# Reading HfO₂ thickness and permittivity from a scale length

A gate stack has three layers: HfO₂ at the gate (layer 1), an SiO₂ interlayer (layer 2) and depleted silicon (layer 3). The capacitance of the insulators fixes one combination of the HfO₂ thickness $t_1$ and relative permittivity $\varepsilon_1$. The lateral decay of the source's influence supplies a second one, and together they give both unknowns.

## Problem

The readings below are made for this exercise and rounded as data are. The quantity $\phi$ is the potential at the SiO₂/Si interface minus that of a long channel with the same gate bias, fixed charge and depletion depth. Point B lies farther from the source than point A.

| Reading | Value | Relative standard error |
|---|---|---|
| $\phi_A$ | 40.0 mV | 0.5 % |
| $\phi_B$ | 4.75 mV | 0.5 % |
| Insulator capacitance per area, $C$ | 0.0206 F/m² | 1 % |

The distance from A to B is $d$ = 10 nm. $C$ is the capacitance of HfO₂ and SiO₂ in series, with the silicon contribution already removed.

The remaining inputs are held fixed:

- SiO₂: thickness $t_2$ = 0.7 nm and an assumed relative permittivity $\varepsilon_2$ = 3.9.
- Si: an assumed depletion depth $t_3$ = 10 nm, and $\varepsilon_3$ = 11.7 (compiled value, 300 K, Ioffe Institute).

**Find $t_1$ and $\varepsilon_1$ with their standard errors.**

## Model

The layers are flat, uniform and isotropic. The gate and the depletion edge are equipotentials, and the depleted silicon holds no mobile charge. Subtracting the long-channel potential removes the fixed charge, so $\phi$ obeys Laplace's equation in each layer and vanishes at the gate and at the depletion edge.

Let $x$ run away from the source and $y$ from the gate into the silicon. Between A and B we keep the slowest-decaying source term,

$$\phi = F(y)\,e^{-kx},\qquad k=\frac{\pi}{\lambda},\qquad F''=-k^2F .$$

In this convention $\lambda$ is the scale length, and $\phi$ falls by a factor $e$ over $\lambda/\pi$.

## Scale-length equation

The potential and the normal displacement are continuous at each interface, so we carry $F$ and $G=\varepsilon_i F'/k$ through the stack. Crossing layer $i$ gives

$$\begin{pmatrix}F\\G\end{pmatrix}\to
\begin{pmatrix}\cos kt_i & \sin (kt_i)/\varepsilon_i\\ -\varepsilon_i\sin kt_i & \cos kt_i\end{pmatrix}
\begin{pmatrix}F\\G\end{pmatrix}.$$

Start at the gate with $F=0$, $G=1$, and write $T_i=\tan kt_i$. Up to a common factor $\cos kt_1\cos kt_2$, the values after layer 2 are

$$F\propto \frac{T_1}{\varepsilon_1}+\frac{T_2}{\varepsilon_2},\qquad
G\propto 1-\frac{\varepsilon_2T_1T_2}{\varepsilon_1}.$$

At the depletion edge $F+GT_3/\varepsilon_3=0$, hence

$$\boxed{\frac{T_1}{\varepsilon_1}+\frac{T_2}{\varepsilon_2}+\frac{T_3}{\varepsilon_3}
=\frac{\varepsilon_2\,T_1T_2T_3}{\varepsilon_1\varepsilon_3}}$$

This form requires nonzero cosines. If one vanishes, multiply through by $\cos kt_1\cos kt_2\cos kt_3$ first.

Two checks:

- If any thickness vanishes, the right side vanishes and the two-layer equation remains.
- If the permittivities are equal, the condition becomes $\sin k(t_1+t_2+t_3)=0$, whose largest scale length is $\lambda=t_1+t_2+t_3$.

## Inversion

**Step 1: scale length.** The two potential readings give

$$\lambda=\frac{\pi d}{L},\qquad L=\ln\frac{\phi_A}{\phi_B},$$

so $\lambda$ = 14.74 nm.

**Step 2: what $\lambda$ says about HfO₂.** Solve the boxed equation for $X=T_1/\varepsilon_1$:

$$X=\frac{N}{D},\qquad N=\frac{T_2}{\varepsilon_2}+\frac{T_3}{\varepsilon_3},\qquad D=\frac{\varepsilon_2T_2T_3}{\varepsilon_3}-1 .$$

The value is $X$ = 0.09058.

**Step 3: what $C$ says about HfO₂.** For capacitors in series,

$$p\equiv\frac{t_1}{\varepsilon_1}=\frac{\varepsilon_0}{C}-\frac{t_2}{\varepsilon_2},$$

which gives $p$ = 0.2503 nm.

**Step 4: separate the unknowns.** With $u=kt_1$, dividing $X$ by $kp$ eliminates $\varepsilon_1$:

$$\frac{\tan u}{u}=g,\qquad g=\frac{X}{kp}.$$

Here $g$ = 1.698. By the Sturm oscillation theorem the slowest-decaying mode has no zero inside the stack, so $u<\pi$. Since $X>0$, this narrows to $0<u<\pi/2$. There $\tan u/u$ rises steadily from 1 without bound, so $g>1$ gives one solution, $u$ = 1.066.

**Step 5: recover the parameters.** From $t_1=u/k$ and $\varepsilon_1=t_1/p$, we get $t_1$ = 5.00 nm and $\varepsilon_1$ = 20.0.

The HfO₂ thickness that the scale length requires at each permittivity, $t_1=\arctan(\varepsilon_1X)/k$, is compared with the thickness that the capacitance requires, $t_1=p\,\varepsilon_1$. Held fixed are $\lambda$ = 14.74 nm, $C$ = 0.0206 F/m², and the SiO₂ and Si inputs ($t_2$ = 0.7 nm, $\varepsilon_2$ = 3.9, $t_3$ = 10 nm, $\varepsilon_3$ = 11.7). Each reading alone allows a whole curve of pairs, and the crossing at $\varepsilon_1$ = 20.0 and $t_1$ = 5.00 nm is the pair that satisfies both.

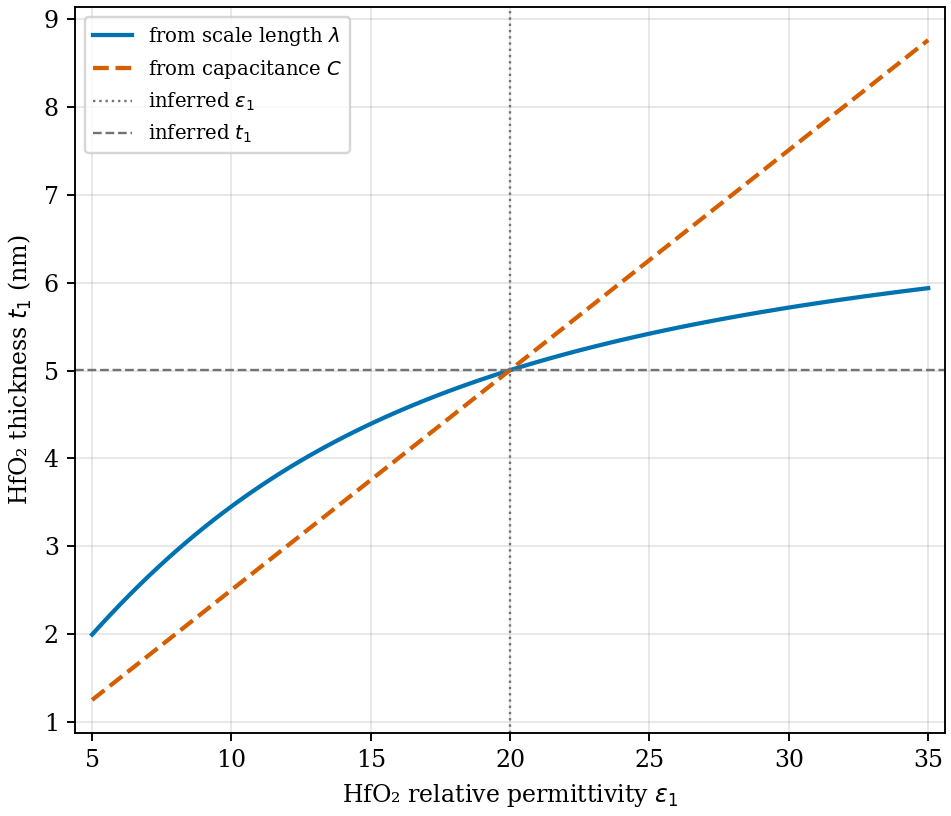

## How the errors carry through

Take logarithmic differentials of $\tan u/u=X/(kp)$:

$$m\,d\ln u=(a-1)\,d\ln k-d\ln p,\qquad m=\frac{2u}{\sin2u}-1,$$

where $a=d\ln X/d\ln k$. Differentiating $N/D$ gives

$$a=-\frac{k(1+T_2^2)}{ND}\left[\left(1+\frac{\varepsilon_2^2T_3^2}{\varepsilon_3^2}\right)\frac{t_2}{\varepsilon_2}+(1+T_3^2)\frac{t_3}{\varepsilon_3}\right].$$

The capacitance enters through $d\ln p=-b\,d\ln C$ with $b=\varepsilon_0/(Cp)$. Using $d\ln k=-d\ln\lambda$, $t_1=u/k$ and $\varepsilon_1=t_1/p$,

$$d\ln t_1=S\,d\ln\lambda+\frac{b}{m}\,d\ln C,$$

$$d\ln\varepsilon_1=S\,d\ln\lambda+b\left(1+\frac1m\right)d\ln C,\qquad S=1+\frac{1-a}{m}.$$

For independent readings with equal relative error $r$, the relative error of $\lambda$ is $\sqrt2\,r/L$, which is 0.33 %. The amplification factors are:

| Result | Factor on error of $\lambda$ | Factor on error of $C$ |
|---|---|---|
| $t_1$ | 6.08 | 1.13 |
| $\varepsilon_1$ | 6.08 | 2.85 |

Treat the errors as small and the error of $C$ as independent of the potential readings. The contributions then add in quadrature:

- **$t_1$ = 5.00 ± 0.12 nm**
- **$\varepsilon_1$ = 20.0 ± 0.7**

The scale length contributes more to the error of $t_1$, and the capacitance contributes more to that of $\varepsilon_1$. Both results move in the same direction when either $\lambda$ or $C$ changes. Their correlation coefficient is 0.90, so pass on the covariance when you use them together.

These are parameters of the model stack. Their errors cover the readings, with the fixed inputs held at their stated values.

**Why a thin HfO₂ layer is harder.** For small $u$, $m\to 2u^2/3$. Since $a<0$ and $b>1$, both $S$ and $b/m$ then grow without bound. In that limit $\tan u/u\to1$, and $\lambda$ and $C$ both report the same ratio $t_1/\varepsilon_1$.

## Check the layer order

Exchange HfO₂ and SiO₂ while keeping their inferred thicknesses and permittivities. The series capacitance stays the same, but the middle permittivity in the boxed equation changes. The scale length goes from 14.74 nm to 17.75 nm. An inversion therefore needs the layer order as an input, even though $C$ carries no information about it.